Step hydride density on vicinal Si(111): what changes it, and by how much

Baseline

My wafer is nominal Si(111), terminated by one hydrogen on every broken silicon bond, with an orientation tolerance of 0.5°. The tolerance bounds the miscut angle α between the macroscopic surface normal and [111]. I evaluate the limit α = 0.5°.

Premises: the steps are straight, run along [1,−1,0], are one bilayer high and all descend the same way. The silicon positions are those of the truncated bulk crystal. Areas are measured in the terrace plane (111), unless I say otherwise.

With cubic lattice constant a, the geometry is:

bilayer height: h = a/√3
repeat along the step: b = a/√2
spacing of equivalent atomic rows in the terrace plane: d = (√3/2) b

The product h b d equals a³/4, the volume of the primitive cell, as it must.

A drop h over a mean terrace width w gives tan α = h/w. A terrace-plane area of width w and length b therefore contains one step repeat. If each repeat carries m hydrogens on its edge atom, the step hydride density is

σ = m/(w b) = m tan α/(h b) = √6 m tan α/a².

Here m = 1 for a monohydride edge and m = 2 for a dihydride edge. I start with m = 1. Since tan α rises with α, the step hydride density at the limit is an upper bound for the accepted wafers that meet these premises and have m = 1.

For absolute densities I assume a = 0.54 nm. They are results of this model crystal; the ratios below do not depend on that choice. The baseline has w = 35.7 nm and σ = 7.33 × 10¹² cm⁻².

A flat terrace has one hydrogen per area b d, so its density is ρ₀ = 1/(b d) = 4/(√3 a²). Dividing gives σ/ρ₀ = 3m tan α/(2√2), in which a has cancelled. At the baseline this is 0.926 %.

The question

Starting from this baseline, I change one thing at a time. What are the sign and size of the change in σ when

(A) the tolerance is tightened to 0.2°;
(B) the wafer is cut deliberately at 3°;
(C) the miscut direction is reversed at the same angle;
(D) the steps are bunched at the same mean angle;
(E) straight ridges, one bilayer high, are added at the same mean angle;
(F) the wafer is warmed from 293 K to 343 K?

For (C) I also want the change in total hydrogen, because a change at the edges also alters the number of terrace hydrogens.

Which edge faces which way

An upper atom of a bilayer has four bond vectors: (a/4)[1,1,1], (a/4)[1,−1,−1], (a/4)[−1,1,−1] and (a/4)[−1,−1,1]. The first points out of the surface. The other three lead to lower atoms of the same bilayer.

I take x along [1,1,−2], perpendicular to the steps. The x-components of the three lateral bonds are d/3, d/3 and −2d/3. Seen from a lower atom, the single long projected bond therefore points toward +x.

I let each edge cut that one bond per repeat. An edge facing +x then ends in a lower atom. Its downward bond is intact and its lateral bond is broken, so it carries one hydrogen. An edge facing −x ends in an upper atom. Its outward and lateral bonds are both broken, so it carries two.

Tilting the surface normal toward [1,1,−2] makes the surface descend toward +x and gives m = 1. Tilting it toward [−1,−1,2] gives m = 2.

How many hydrogens remain on the terraces

Let n be the number of upper-atom rows exposed on one terrace.

For m = 1, the lower atom at the edge sits directly above an upper atom of the next bilayer and covers it. The exposed rows follow at distances d, 2d, …, nd. The next edge lies d/3 beyond the last of them. Hence w = (n + 1/3)d, and the terrace has n = w/d − 1/3 terrace hydrogens per repeat.

For m = 2, the last covered row lies d/3 behind the edge. The exposed rows are at 2d/3, 5d/3 and so on, and the last of them is the next edge. Hence w = (n − 1/3)d. I count both hydrogens of that edge atom as step hydrogens, which leaves n − 1 = w/d − 2/3 on the terrace.

Both cases read w/d − m/3. The relation is linear in w, so it also holds for the mean over terraces of different n. Dividing by w b gives

terrace hydrogen: ρ₀ − σ/3
total hydrogen: ρ₀ + 2σ/3.

Thus each additional step hydrogen raises the total by 2/3, because 1/3 of a terrace hydrogen is lost with it.

Two low-index planes test this count. Since 3[1,1,0] = 2[1,1,1] + [1,1,−2], a tilt toward [1,1,−2] reaches (110), where tan α = 1/√2. Multiplying the total by cos α converts it to the density in the inclined plane, 2/(a b). This is the truncated (110) surface: two atoms in a cell a × b, each with one broken bond.

Since 3[0,0,1] = [1,1,1] − [1,1,−2], the opposite tilt reaches (001), where tan α = √2. The terrace term vanishes and the density in the inclined plane is 2/b². This is the truncated (001) surface: one atom in a cell b × b, with two broken bonds.

(A) Tighter tolerance

Reasoning first. A smaller angle needs fewer descents over the same length. The terraces widen, while the number of hydrogens per edge repeat stays at one. So σ falls. For small α, tan α approaches α, and the density should fall nearly in the ratio of the angles.

Calculation:

σ_A/σ = tan(0.2°)/tan(0.5°) = 0.4000.

The bound becomes 2.93 × 10¹² cm⁻², a fall of 60.0 %. The mean terrace width at the limit rises to 89.3 nm.

I can reach the same ratio through the local response. Differentiation gives

(1/σ) dσ/dα = 2/sin 2α,

with α in radians. Integrating from the new angle to the old one gives ln(σ/σ_A) = 0.9163, the logarithm of the ratio of the two tangents. The relative response to a relative change in angle is 2α/sin 2α, which is 1.000051 at the baseline.

(B) Deliberate miscut

Reasoning first. A steeper cut puts more edges into the same terrace-plane area, so σ rises. The tangent is convex for angles between zero and a right angle, and it starts from zero. The rise must therefore exceed the ratio of the angles, 6.

Calculation:

σ_B/σ = tan(3°)/tan(0.5°) = 6.0053.

The density becomes 4.40 × 10¹³ cm⁻², and the mean terrace width shrinks to 5.95 nm. The factor exceeds the ratio of the angles by 0.0889 %.

The sign of this last deviation depends on the reference area. A wafer-plane area A projects to A cos α in the terrace plane. The density per wafer-plane area is therefore σ cos α = m sin α/(h b). The sine is concave over the same range, so its increase must fall short of the ratio of the angles. It does so by 0.0444 %. The density rises under either convention, but the small deviation from proportionality changes sign.

(C) Reversed miscut direction

Reasoning first. The angle fixes the number of edges, and I have not changed it. The reversal replaces lower edge atoms by upper edge atoms, so m goes from 1 to 2. The step hydride density must double. The total hydrogen must rise by less than the step hydrogen does, because the terraces lose some.

Calculation:

σ_C/σ = 2, so σ_C = 1.47 × 10¹³ cm⁻².

Step hydrogen rises by 7.33 × 10¹² cm⁻². Terrace hydrogen falls by a third of that, 2.44 × 10¹² cm⁻². The total rises by 4.89 × 10¹² cm⁻², which is 0.613 % of the original total. A doubled step density and this small relative rise of the total describe the same reversal.

How far must I reduce the angle to cancel the doubling? I need 2 tan α′ = tan α, so α′ = arctan((tan α)/2) = 0.2500048°. This lies slightly above half the original angle, again because the tangent is convex.

If I combine (A) and (C), the factors multiply: the reversal contributes 2 and the tighter tolerance 0.4000. The product is 0.8000, so the combined change lowers the density.

(D) Bunched steps

Reasoning first. It is tempting to expect fewer step hydrides, because bunching leaves wide terraces between the groups. But the total descent over a given length is fixed by α, and every descent is still one bilayer. Bunching moves edges without removing them. The predicted change is zero, provided that the edges remain separate and keep their type.

Calculation: I let the terraces alternate between two sets with mean widths w(1 + f) and w(1 − f), with f = 0.8. The widths are 64.3 nm and 7.15 nm. One wide and one narrow terrace together have width 2w and contain two edges. The density is

2m/(2w b) = m/(w b) = σ.

The parameter f cancels. The local density does change: it is higher where terraces are narrow and lower where they are wide. Its average over the area is unchanged.

(E) Added ridges

Reasoning first. A ridge goes up one bilayer and down one bilayer, so it adds nothing to the mean slope. It does add two edges. The density must rise although α stays the same. This departs from the baseline premise that all steps descend the same way, so I have to count the new edges separately.

The side of the ridge facing +x has m = 1, and the side facing −x has m = 2. Each ridge therefore adds three step hydrogens per repeat b, whichever way the wafer is tilted.

Calculation: let there be q ridges per original step, with q = 0.1. Then

σ_E = (m + 3q) tan α/(h b).

For the baseline m = 1 the factor is 1 + 3q = 1.30, and the density becomes 9.53 × 10¹² cm⁻². For a wafer with m = 2, the same ridges would give the smaller factor 1 + 3q/2 = 1.15. The absolute increase is equal in the two cases.

The total hydrogen rises by two per repeat of each ridge, not three. The ridge covers as many upper-atom rows as it adds, so the number of broken outward bonds stays constant. Its two sides add one broken lateral bond each. This agrees with the factor 2/3 found above: (2/3) × 3 = 2.

(F) Warmer wafer

Reasoning first. Heating expands the cubic crystal equally in all directions. Such an expansion preserves angles, so α does not change. Both h and b grow in proportion to a, and the same edge hydrogens are spread over a larger area. So σ falls, with a relative slope of minus twice the linear expansion coefficient.

Calculation: I use the compiled linear expansion of silicon, β = 2.6 ppm/K at 293 K (Kaye and Laby Online, NPL), and assume that it stays constant over the interval. The hydrogen termination is held fixed. With ΔT = 50 K,

σ_F/σ = 1/(1 + β ΔT)².

The density falls by 260 ppm. To produce the same fall at constant temperature, I would have to reduce the miscut by 1.30 × 10⁻⁴°. For small changes this equivalent reduction is β ΔT sin 2α in radians, which follows from setting (2/sin 2α) δα equal to 2β ΔT.

Summary of the predictions

Change | sign for σ | σ_new/σ
(A) tolerance 0.2° | falls | 0.4000
(B) miscut 3° | rises | 6.0053
(C) direction reversed | rises | 2
(D) steps bunched | unchanged | 1
(E) ridges added | rises | 1.30
(F) wafer warmed | falls | 0.999740

The signs follow from three questions. Does the change alter the number of edges per area? Does it alter the number of hydrogens per edge atom? Does it alter the area that contains them? Changes (A), (B) and (E) act through the first, with (E) also adding edges of both types. Change (C) acts through the second and (F) through the third. Change (D) acts through none of them.

The plot below shows σ against the miscut angle on logarithmic axes for m = 1, for m = 2, and for m = 1 with 0.1 ridges per original step, all with a = 0.54 nm. From the baseline at 0.5°, changes (A) and (B) move along the lowest line to 0.2° and 3°. Changes (C) and (E) instead move straight up to another line, by a factor that is the same at every angle.

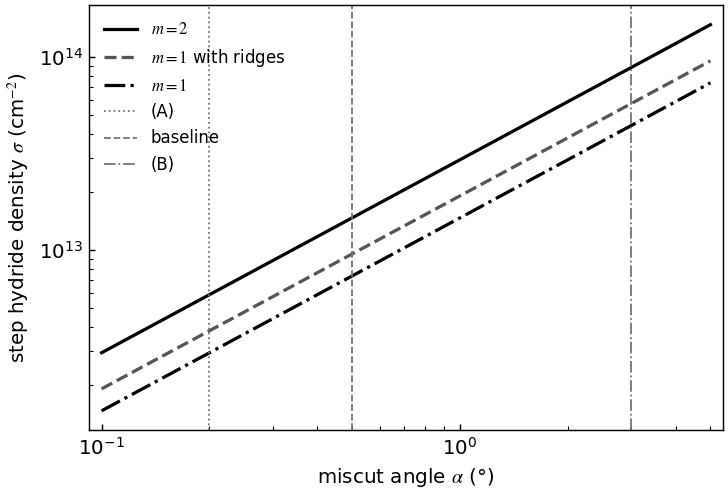

